Zero-point motion of a bridging atom: response to mass, stiffness and strain

1. The question

An oxygen atom sits midway along a straight metal–oxygen–metal link in a model gate oxide and vibrates across the link. How do its ground-state energy and its mean-square displacement respond when we make the atom heavier, stiffen the bonds, strengthen the quartic part of the potential, stretch the link, or let the link go slack? For each change we find the sign by reasoning, predict the size from the Gaussian variational bound, and then calculate.

2. Model and conventions

The two metal atoms are fixed a distance 2a apart. The oxygen atom, of mass m, moves along one line through the midpoint, perpendicular to the link, with displacement u and momentum p. Each bond is a spring of stiffness k and natural length ℓ, with a ≥ ℓ. The two springs together store the energy

    k(√(a² + u²) − ℓ)² = k(a − ℓ)² + Ku²/2 + Bu⁴ + …,

    K = 2k(1 − ℓ/a),   B = kℓ/(4a³).   (1)

The harmonic stiffness K comes from the tension in the bonds and vanishes at a = ℓ, while B stays positive. We define the model by keeping the terms through u⁴ and measuring energy from the static value k(a − ℓ)²:

    H = p²/(2m) + Ku²/2 + Bu⁴.   (2)

All results below refer to the ground state of (2), with K ≥ 0 and B > 0.

Our reference link has m = 16 amu and the assumed parameters k = 100 N/m, ℓ = 2.00 Å and a = 2.02 Å. They give K = 1.98 N/m and B = 0.379 eV/Å⁴. Every number on this page belongs to this model.

3. The Gaussian bound

The variational principle states that the expectation value of H in any normalised state is at least the ground-state energy E₀. We choose

    ψ(u) = (2πs)^(−1/4) exp(−u²/(4s)),   s > 0.

Gaussian integrals give ⟨u²⟩ = s, ⟨u⁴⟩ = 3s² and ⟨p²⟩ = ħ²/(4s), so that

    E(s) = ħ²/(8ms) + Ks/2 + 3Bs² ≥ E₀.   (3)

The kinetic term favours a wide state, and the two potential terms favour a narrow one. Setting dE/ds = 0 gives

    Ks² + 12Bs³ = ħ²/(4m).   (4)

The left side rises monotonically from zero to infinity, so there is one positive root. It is the minimum, because E(s) diverges at both ends of the range. From here on, s means this root and E the bound evaluated there.

For K > 0 the problem has a single dimensionless parameter. Put ω₀ = √(K/m), measure energy in units of ħω₀, and write u = x√(ħ/(mω₀)). Then

    H = p²/2 + x²/2 + gx⁴,   g = ħB/(m²ω₀³).

The Gaussian is the ground state of a harmonic oscillator of frequency Ω = ħ/(2ms). With W = Ω/ω₀, equations (3) and (4) become, in these units,

    E(W) = W/4 + 1/(4W) + 3g/(4W²),   W³ − W − 6g = 0.   (5)

The reference link has ħω₀ = 5.68 meV, g = 0.141 and W = 1.287. Its bound is E = 3.295 meV, and its mean-square displacement is s = 0.0179 Å².

4. The two limits

At small g the cubic gives W = 1 + 3g + O(g²). Since E is stationary in W, its total derivative with respect to g equals the partial one, 3/(4W²) = 3/4 − 9g/2 + O(g²). Integration gives

    E = 1/2 + 3g/4 − 9g²/4 + O(g³).

For comparison, let |n⟩ be the states of the oscillator with g = 0. Then

    x⁴|0⟩ = (3/4)|0⟩ + (3√2/2)|2⟩ + (√6/2)|4⟩.

The two excited states lie 2 and 4 units above the ground state, so second-order perturbation theory gives

    E₀ = 1/2 + 3g/4 − (9/4 + 3/8)g² + O(g³) = 1/2 + 3g/4 − 21g²/8 + O(g³).

A small change of width adds to ψ a term proportional to (u² − s)ψ, which is the state |2⟩. The Gaussian therefore captures the contribution of |2⟩, misses that of |4⟩, and lies above E₀ by 3g²/8 at leading order.

At large g the cubic gives W ≈ (6g)^(1/3). The term 1/(4W) drops out at leading order, the quartic term becomes W/8, and

    E ≈ (3/8)(6g)^(1/3) = 0.681 g^(1/3).   (6)

5. Rules for a small change

Equation (4) can be written mΩ² = K + 12Bs, so the atom behaves as if held by a spring with a harmonic and a quartic share. We call the quartic share

    η = 12Bs/(K + 12Bs).

For K > 0 this equals 1 − 1/W². It runs from 0 in the harmonic limit to 1 at K = 0, and the reference link has η = 0.396.

By (4), the three terms of (3) are ħΩ/4, (1 − η)ħΩ/4 and ηħΩ/8. Their sum is

    E = (4 − η)ħΩ/8.   (7)

When a parameter changes, the resulting shift of s does not affect E at first order, because E is stationary in s. Each term of (3) thus responds through its own coefficient, 1/m, K or B. Dividing by (7), we find

    d ln E = [−2 d ln m + 2(1 − η) d ln K + η d ln B]/(4 − η).   (8)

For the width we take the logarithmic differential of (4), whose two terms on the left have weights 1 − η and η:

    (1 − η)(d ln K + 2 d ln s) + η(d ln B + 3 d ln s) = −d ln m.

Solving for d ln s gives

    d ln s = −[d ln m + (1 − η) d ln K + η d ln B]/(2 + η).   (9)

We call the logarithmic derivative of E or s with respect to a parameter its exponent, ν. If the parameter is multiplied by r, our predicted relative change is r^ν − 1, with ν held at its reference value. Each change starts from the reference link.

6. Five changes

Change 1: a heavier atom

We raise the mass from 16 to 18 amu and keep the potential fixed. A heavier atom pays less kinetic energy for being confined, so it settles deeper into the well. Both E and s must fall.

By (8), the exponent of E is −2/(4 − η) = −0.555. By (9), that of s is −1/(2 + η) = −0.417. We predict changes of -6.33 % in E and -4.80 % in s.

A harmonic oscillator has the exponent −1/2 for both quantities. The quartic term therefore strengthens the isotope effect on the energy and weakens the effect on the width. The energy responds more strongly because the kinetic share of E, 2/(4 − η), exceeds one half. The width responds more weakly because the effective stiffness K + 12Bs drops as the state narrows, which opposes the narrowing.

Change 2: stiffer bonds

We raise k by 10 % at fixed geometry. By (1), K and B grow by the same factor, so the whole potential is scaled up. The energy must rise and the state must narrow.

Setting d ln K = d ln B = d ln k gives the exponents (2 − η)/(4 − η) = 0.445 for E and −1/(2 + η) = −0.417 for s. We predict +4.33 % in E and -3.90 % in s.

The exponent of s is the same as in change 1, because (4) contains m and k through the product mk. A narrower state can thus come from a heavier atom or from stiffer bonds, and the sign of the energy shift tells the two apart.

Change 3: a stronger quartic term

We treat B in (2) as an independent coefficient and raise it by 10 % at fixed K and m. The walls of the well steepen while the curvature at its bottom stays the same. Again E must rise and s must fall, but by less than in change 2, where K rose as well.

The exponents are η/(4 − η) = 0.110 for E and −η/(2 + η) = −0.165 for s. We predict +1.05 % in E and -1.56 % in s.

Change 4: a stretched link

We increase a by 0.1 % at fixed k and ℓ. Two effects now compete, since stretching raises K and lowers B. From (1),

    d ln K/d ln a = ℓ/(a − ℓ) = 100,   d ln B/d ln a = −3.

To settle the sign, insert dK/da = 2kℓ/a² and dB/da = −3kℓ/(4a⁴) into the derivatives of (3) and (4):

    dE/da = (kℓs/a²)[1 − 9s/(4a²)],   (10)

    ds/da = −(kℓs/a²)[1 − 9s/(2a²)]/(K + 18Bs).   (11)

The rise of K wins in both expressions when s/a² < 2/9. The reference link has s/a² = 0.00438, so stretching raises E and narrows the state.

Equations (8) and (9) give the exponents 33.2 for E and −24.7 for s. They are large because K is proportional to the small extension a − ℓ. We predict +3.37 % in E and -2.44 % in s, so this stretch moves both quantities more than change 3 does.

Since E rises with the separation 2a, the zero-point motion pulls the metal atoms towards each other. The added tension is (1/2)dE/da = 27.1 meV/Å, on top of the static tension k(a − ℓ) = 125 meV/Å.

Change 5: a slack link

We reduce a to ℓ, so that K = 0. The harmonic formula s = ħ/(2√(mK)) diverges here, but the quartic term in (4) keeps s finite. For any K ≥ 0, equations (4) and (1) give

    s ≤ [ħ²/(48mB)]^(1/3) = a[ħ²/(12mkℓ)]^(1/3).

Along the whole path down to a = ℓ, the ratio s/a² is therefore at most 0.00602, which is below 2/9. The signs of (10) and (11) hold throughout, so E must fall and s must grow.

Compared with the harmonic formula and with the quartic limit above, the root s of (4) is smaller at every extension a − ℓ, as the figure shows for m = 16 amu, k = 100 N/m and ℓ = 2.00 Å. It approaches the harmonic curve in a taut link, but as the link goes slack it levels off at 0.0241 Å² while the harmonic value diverges. The reference link, with a − ℓ = 0.02 Å, lies close to where the two limiting curves cross, so neither alone gives its width.

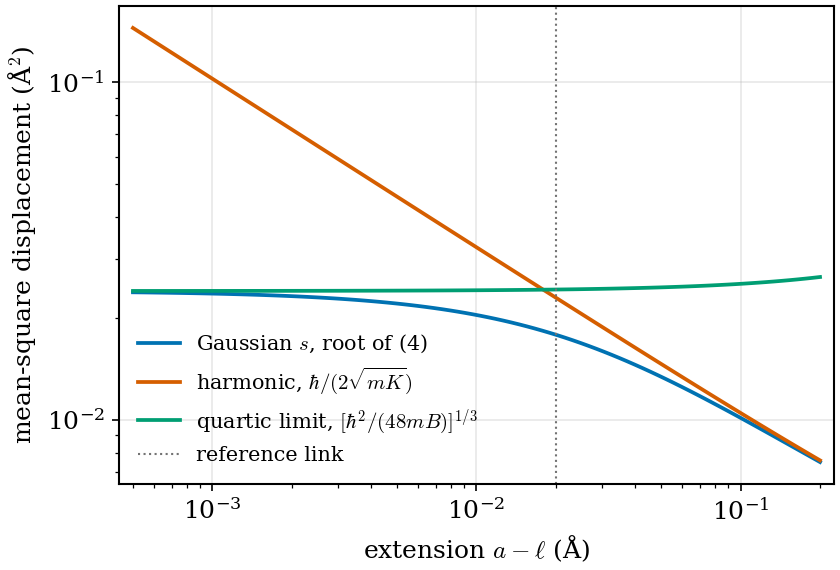

Because ln K diverges, we find the size from (4) directly, marking the slack link with a prime. In the reference link 12Bs³ = ηħ²/(4m), and in the slack link 12B′s′³ = ħ²/(4m), with B′/B = (a/ℓ)³. Using also (7), with η′ = 1 and Ω proportional to 1/s, we obtain

    s′/s = (ℓ/a)η^(−1/3),   E′/E = [3/(4 − η)](s/s′).   (12)

We predict -38.2 % in E and +34.8 % in s.

7. Calculation

We calculate each change in two ways. The column "Gaussian" comes from solving (4) again with the new parameters and evaluating (3).

The column "Matrix" comes from diagonalising (2) in the lowest 20 even states of the harmonic oscillator whose ground state is the reference Gaussian. Even states suffice because the ground state of a symmetric well is even. The matrix elements follow from u = √s (b + b†) and p = iħ(b† − b)/(2√s), where b and b† are the ladder operators and s has its reference value.

Enlarging the basis to 30 states shifts the lowest eigenvalue by less than one part in a million for both the reference and the slack link, and we take the lowest eigenvalue as E₀. The mean-square displacement follows from the Hellmann–Feynman theorem for this nondegenerate state, ⟨u²⟩ = 2 ∂E₀/∂K. For the reference link the matrix gives E₀ = 3.285 meV and ⟨u²⟩ = 0.0180 Å².

Change of the ground-state energy, in percent:

    Change | Predicted | Gaussian | Matrix
    1, heavier atom | -6.33 | -6.32 | -6.30
    2, stiffer bonds | +4.33 | +4.34 | +4.35
    3, stronger quartic term | +1.05 | +1.08 | +1.05
    4, stretched link | +3.37 | +3.27 | +3.32
    5, slack link | -38.2 | -38.2 | -39.3

Change of the mean-square displacement, in percent:

    Change | Predicted | Gaussian | Matrix
    1, heavier atom | -4.80 | -4.81 | -4.86
    2, stiffer bonds | -3.90 | -3.91 | -3.95
    3, stronger quartic term | -1.56 | -1.60 | -1.51
    4, stretched link | -2.44 | -2.39 | -2.51
    5, slack link | +34.8 | +34.8 | +39.3

Every sign agrees with the reasoning. In changes 1 to 4, each predicted shift matches the Gaussian shift to within a twentieth of its size, and each Gaussian shift matches the matrix shift to within a tenth. In change 5 the first two columns coincide, because (12) solves (4) for the finite change.

8. What the bound says about a response

The bound lies 0.30 % above E₀ in the reference link and 2.0 % above it in the slack link. The error of a Gaussian energy shift is the change in the gap E − E₀. This gap narrows in change 1 and widens in change 5, so a difference of two Gaussian bounds can lie on either side of the true shift.

In the slack link, the substitution u = [ħ²/(mB)]^(1/6) y turns (2) into (ħ⁴B/m²)^(1/3) times the parameter-free operator −(1/2)d²/dy² + y⁴. Hence

    E₀ = C(ħ⁴B/m²)^(1/3),

and the matrix gives C = 0.668. The Gaussian bound (6) has the same form, with 0.681 in place of C. The constant cancels in any ratio of two slack-link energies, so at K = 0 the Gaussian exponents, −2/3 for the mass and 1/3 for B, are also those of the true ground-state energy.